NOTE 1. The claim and its conventions.
Units are chosen so that ħ, the mass and the harmonic frequency equal 1. The Hamiltonian is H = p²/2 + x²/2 + g x⁴, and its level n has the perturbation series

E_n(g) ~ n + 1/2 + Σ_{k≥1} a_k⁽ⁿ⁾ g^k,  with a_k = a_k⁽⁰⁾.

The claim, for k → ∞ at fixed n, is

a_k = (−1)^(k+1) √6 π^(−3/2) 3^k Γ(k+1/2) [1 − 95/(72k) + O(1/k²)],
a_k⁽ⁿ⁾ ~ (−1)^(k+1) √6 π^(−3/2) (12ⁿ/n!) 3^k Γ(k+n+1/2).

Three premises carry the derivation.

(A) By the theorems of Loeffel, Martin, Simon and Wightman, E_n(g) is analytic for |arg g| < π. It has boundary values on both sides of the negative axis, it grows no faster than |g|^(1/3), and its perturbation series is asymptotic at g → 0 uniformly for |arg g| ≤ π.

(B) A solution that is recessive at infinity in a sector keeps its WKB expansion along every path on which the modulus of its exponential factor does not decrease, provided the path stays away from turning points.

(C) Near the origin the WKB solution is matched to the solution in the well, in the overlap 1 ≪ x ≪ u^(−1/2), where g = −u and u → 0⁺.

NOTE 2. Which side of the cut, and which sign.
"The imaginary part at negative g" has no sign until a side is chosen. Here

D(u) = Im E(−u + i0),  u > 0,

so the cut is approached from the upper half-plane. For |arg g| < π the eigenfunction decays on the real axis like exp(−√(2g)|x|³/3), apart from slower factors, because Re √g > 0. Multiply the Schrödinger equation by ψ* and integrate by parts:

E ∫|ψ|² dx = ½∫|ψ′|² dx + ½∫x²|ψ|² dx + g∫x⁴|ψ|² dx.

The imaginary part is Im E ∫|ψ|² dx = Im g ∫x⁴|ψ|² dx. Hence Im E > 0 when Im g > 0, and in the limit D(u) ≥ 0. Approach from below reverses the sign, since E(g*) = E(g)*.

NOTE 3. Why a dispersion relation gives coefficients although E is not analytic at g = 0.
Apply Cauchy's theorem to [E(g′) − E(0)]/[g′(g′ − g)] on a contour that runs around the cut and closes on a large circle. The large circle drops out because the integrand is O(|g′|^(−5/3)) there. A small circle about g′ = 0 drops out because E(g′) − E(0) = O(g′). The two sides of the cut leave 2i Im E, and with g′ = −u

E(g) = E(0) + (g/π) ∫₀^∞ D(u) du / [u(u + g)].

Now use the finite geometric identity

1/(u+g) = Σ_{j=0}^{K−1} (−g)^j/u^(j+1) + (−g)^K/[u^K(u+g)].

Notes 5 to 7 show that D vanishes exponentially at u → 0, so every moment below exists. Comparison of powers gives

a_k = [(−1)^(k+1)/π] ∫₀^∞ D(u) u^(−k−1) du,  k ≥ 1,

and the remainder after order K is

(−1)^K (g^(K+1)/π) ∫₀^∞ D(u) du / [u^(K+1)(u+g)].

For g > 0 we have 1/(u+g) < 1/u, and D ≥ 0. The remainder therefore has the sign of the first omitted term and a smaller modulus. Two consecutive partial sums enclose E(g).

NOTE 4. The boundary condition on the cut.
At g = −u + i0 the continued eigenfunction behaves for large x > 0 like exp(−i√(2u) x³/3). This is an incoming wave, in agreement with Im E > 0. The same function decays in the sector −π/3 < arg x < 0. Define

y = √u x,  s = √(1 − 2y²).

In that sector at infinity, arg s lies between π/6 and π/2. On the real axis beyond the turning point, s = iσ with σ > 0.

The exponential factor of the solution will turn out to be exp[−(1−s³)/(6u)], whose modulus grows with Re s³. In the plane of s³ one can start at −∞ and move with increasing real part either above the origin to s³ = 1, which is the well, or below it to s³ = −iσ³, which is the outer real axis. Both paths avoid s = 0. Premise (B) then connects the well with the incoming wave by one and the same expansion, and no separate connection formula is needed.

NOTE 5. The wave function through the barrier, with its first correction.
Take n = 0 and set f = −ψ′/ψ. The Schrödinger equation becomes

f′ = f² − x² + 2u x⁴ + 2E.

With f = φ(y)/√u this reads

φ² = y² − 2y⁴ + u(dφ/dy − 2E).

Insert φ = φ₀ + uφ₁ + u²φ₂ + … and E = 1/2 + e₁u + …. In ordinary perturbation theory the coefficient of g^k in f is an odd polynomial in x of degree 2k+1. Collecting powers of u at fixed y thus gives functions φ_j that are odd and regular at y = 0. This regularity is the matching condition (C).

Order u⁰: φ₀ = ys, where the sign makes ψ decay away from the well.

Order u¹: 2φ₀φ₁ = dφ₀/dy − 1. Since dφ₀/dy = (1−4y²)/s and 2y² = 1−s²,

φ₁ = −y(2s+1)/[s²(1+s)].

Order u²: 2φ₀φ₂ = dφ₁/dy − φ₁² − 2e₁. The left side vanishes at y = 0, and dφ₁/dy = −3/2 there, so e₁ = −3/4. This is the value a₁ = 3/4 with g = −u. Using ds/dy = −2y/s and reducing to partial fractions,

φ₂ = −[y/(2s)] [5/s⁴ + 4/s³ + 1/s² + 2/(1+s)²].

NOTE 6. The three integrals.
Because dy = −s ds/(2y), each φ_j dy is a rational differential in s:

φ₀ dy = −(s²/2) ds,
φ₁ dy = ½[1/s + 1/(1+s)] ds,
φ₂ dy = ¼[5/s⁴ + 4/s³ + 1/s² + 2/(1+s)²] ds.

The last line has no 1/s term, so no logarithm appears at this order. From s = 1, which is y = 0, the integrals are

∫φ₀ dy = (1 − s³)/6,
∫φ₁ dy = ½ ln[s(1+s)/2],
∫φ₂ dy = ¼[17/3 − 5/(3s³) − 2/s² − 1/s − 2/(1+s)].

Since ln ψ = −(1/u)∫φ dy, the solution with ψ(0) = 1 is

ψ = exp[−(1−s³)/(6u)] · {2/[s(1+s)]}^(1/2) · exp[−u∫φ₂ dy + O(u²)].

As |s| → ∞ the last integral tends to 17/12.

NOTE 7. From the wave function to Im E.
Multiply the Schrödinger equation on the cut by ψ*, take the imaginary part and integrate from −X to X. The potential is real, and both ends contribute equally by parity:

D(u) ∫_{−X}^{X}|ψ|² dx = −Im(ψ*ψ′)|_{x=X} = |ψ(X)|² Im f(X).

Put X beyond the turning point, where s = iσ and y = √((1+σ²)/2). The factor exp[s³/(6u)] has modulus 1 there. At leading order

|ψ|² Im f = e^(−1/(3u)) · 2/[σ√(1+σ²)] · yσ/√u = √(2/u) e^(−1/(3u)),

which is independent of σ, as a conserved flux must be. For the next order let σ → ∞. Then φ₁/φ₀ and φ₂/φ₀ tend to zero, and what remains is the factor exp(−2u · 17/12) = 1 − 17u/6 + O(u²).

The normalisation needs the same order. In the well, expansion of Note 6 at small y gives

ψ² = e^(−x²)[1 + u(x⁴/2 + 3x²/2) + O(u²)].

The Gaussian averages are ⟨x²⟩ = 1/2 and ⟨x⁴⟩ = 3/4, so the integral is √π(1 + 9u/8 + O(u²)). The barrier and the outer region add exponentially small terms. Division gives

D(u) = √(2/(πu)) e^(−1/(3u)) [1 − (17/6 + 9/8)u + O(u²)]
  = √(2/(πu)) e^(−1/(3u)) [1 − 95u/24 + O(u²)].

The correction thus has two sources: 17/6 comes from the passage through the barrier and 9/8 from the norm in the well.

NOTE 8. Where 12ⁿ/n! comes from.
For level n the leading energy is n + 1/2, and φ₁ acquires the extra term −n/(ys). Since

∫dy/(ys) = ½ ln[(1−s)/(1+s)] + constant,

the wave function gains the factor C[(1−s)/(1+s)]^(n/2). At small y this equals C(y/√2)ⁿ. In the overlap region the well solution H_n(x)e^(−x²/2) behaves as (2x)ⁿe^(−x²/2). With y = √u x, matching gives

C = (8/u)^(n/2).

For s = iσ the modulus of (1−s)/(1+s) is 1. The flux is therefore multiplied by C² = (8/u)ⁿ, while the norm changes from √π to √π 2ⁿ n!. Hence

D_n(u) ~ (1/n!) (4/u)ⁿ √(2/(πu)) e^(−1/(3u)).

NOTE 9. Why small u suffices at large order.
Split the moment integral of Note 3 at a fixed u₀ > 0. The outer part obeys

∫_{u₀}^∞ D u^(−k−1) du ≤ u₀^(1−k) ∫_{u₀}^∞ D u^(−2) du,

and the last integral is finite because D = O(u^(1/3)) at large u. The outer part grows at most geometrically in k. The inner part grows factorially, so the expansion of D at small u determines the result to every power of 1/k. With w = 1/u,

∫₀^∞ u^(−k−3/2) e^(−1/(3u)) du = ∫₀^∞ w^(k−1/2) e^(−w/3) dw = 3^(k+1/2) Γ(k+1/2).

Extending the inner integral back to infinity again costs a geometrically bounded term. The prefactor is (1/π)√(2/π)√3 = √6 π^(−3/2). An extra factor u lowers k by one in the integral, which multiplies it by 1/[3(k−1/2)]. Therefore

a_k = (−1)^(k+1) √6 π^(−3/2) 3^k Γ(k+1/2) {1 − 95/[72(k−1/2)] + O(1/k²)}.

Replacing k−1/2 by k in the correction changes terms of order 1/k², and the first claim follows. For level n the factor (4/u)ⁿ/n! raises k to k+n in the integral and supplies 4ⁿ · 3ⁿ/n! = 12ⁿ/n!. The second claim follows.

NOTE 10. A check against the coefficients themselves.
Write the perturbed ground state as Σ g^k ψ_k, with ψ₀ = |0⟩ and ⟨0|ψ_k⟩ = 0 for k ≥ 1. The eigenvalue equation gives the recursion

a_k = ⟨0|x⁴|ψ_{k−1}⟩,
⟨n|ψ_k⟩ = −(1/n)[⟨n|x⁴|ψ_{k−1}⟩ − Σ_{j=1}^{k−1} a_j ⟨n|ψ_{k−j}⟩],  n ≥ 1.

Since x⁴ changes n by at most 4, a chain of 12 steps from 0 back to 0 stays at n ≤ 24. A finite set of states thus yields a₁ to a₁₂ without truncation error. Let L_k = (−1)^(k+1) √6 π^(−3/2) 3^k Γ(k+1/2). Then

k = 4: a_k/L_k = 0.5822; 1 − 95/(72k) = 0.6701
k = 8: a_k/L_k = 0.7764; 1 − 95/(72k) = 0.8351
k = 12: a_k/L_k = 0.8671; 1 − 95/(72k) = 0.8900

The gap between the two columns shrinks from each line to the next.

The ratios a_k/L_k rise towards 1, and from k = 5 on they draw steadily closer to the curve that includes the 1/k correction. They are plotted against the order k for the ground state, n = 0, with the coefficients taken from the recursion; the horizontal line at 1 is the leading formula alone.

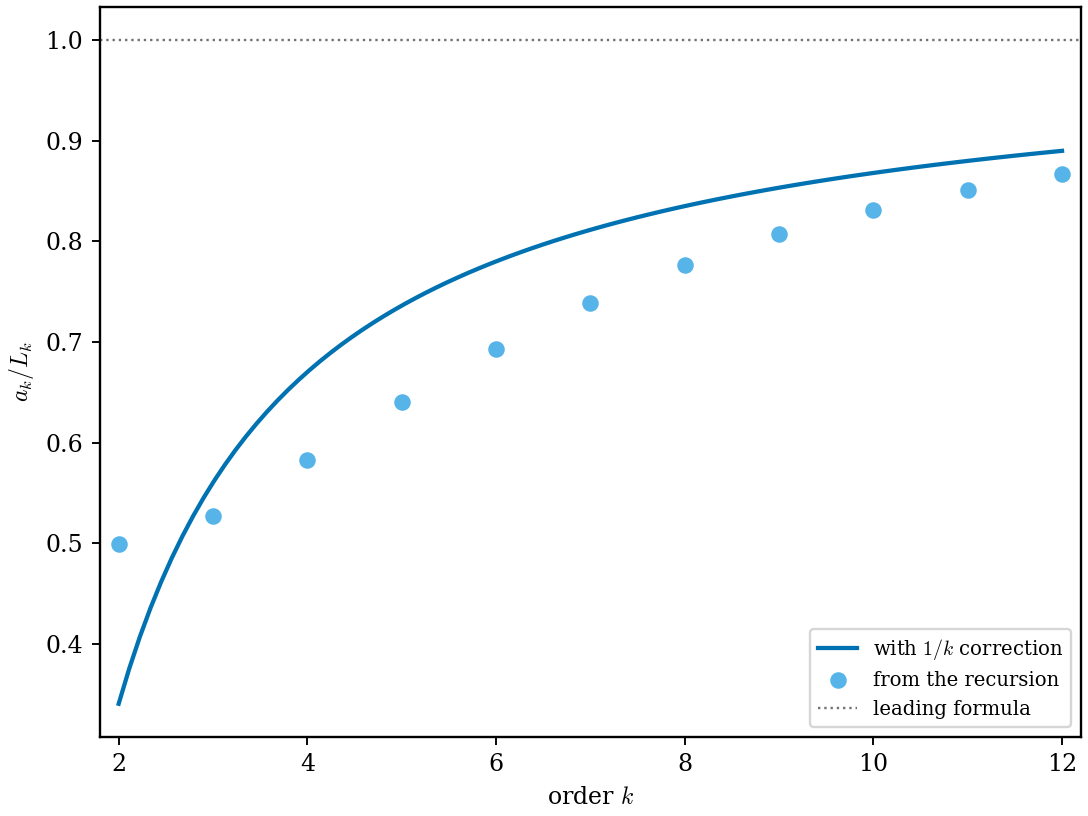

NOTE 11. Numerical illustration: a bending mode of CO₂ as a one-dimensional quartic model.
Let a CO₂ molecule of a process gas bend in one plane. The two O atoms, of mass 16 amu each, move together against the C atom of mass 12 amu, and the centre of mass is at rest. If q is the distance of C from the O–O line, the kinetic energy for small transverse motion is μ(dq/dt)²/2 with

μ = 2m_O m_C/(2m_O + m_C) = 8.73 amu.

The model potential is μω²q²/2 + λq⁴, with an assumed quantum ħω = 80 meV and an assumed quartic constant λ = 100 eV/Å⁴. The results below belong to this model. Setting q = x√(ħ/(μω)) and dividing the energy by ħω gives the Hamiltonian of Note 1 with

g = λ[ħ/(μω)]²/(ħω) = 0.04481.

At which order should the series be cut? The leading formula gives |a_{k+1}g^(k+1)|/|a_k g^k| ≈ 3g(k+1/2). This is 0.8738 at k = 6 and 1.008 at k = 7, so the formula places the smallest term at k = 7. The coefficients from Note 10 confirm that term 7 is smaller than terms 6 and 8.

By Note 3 the partial sums through orders 6 and 7 enclose the ground-state energy of the model:

42.3492 meV < E₀ < 42.3877 meV.

The width of this interval is the seventh term, 0.0386 meV. The large-order formula with its 1/k correction predicts 0.0424 meV for it. A Rayleigh–Ritz calculation with the 30 lowest even oscillator states gives 42.3685 meV, inside the interval.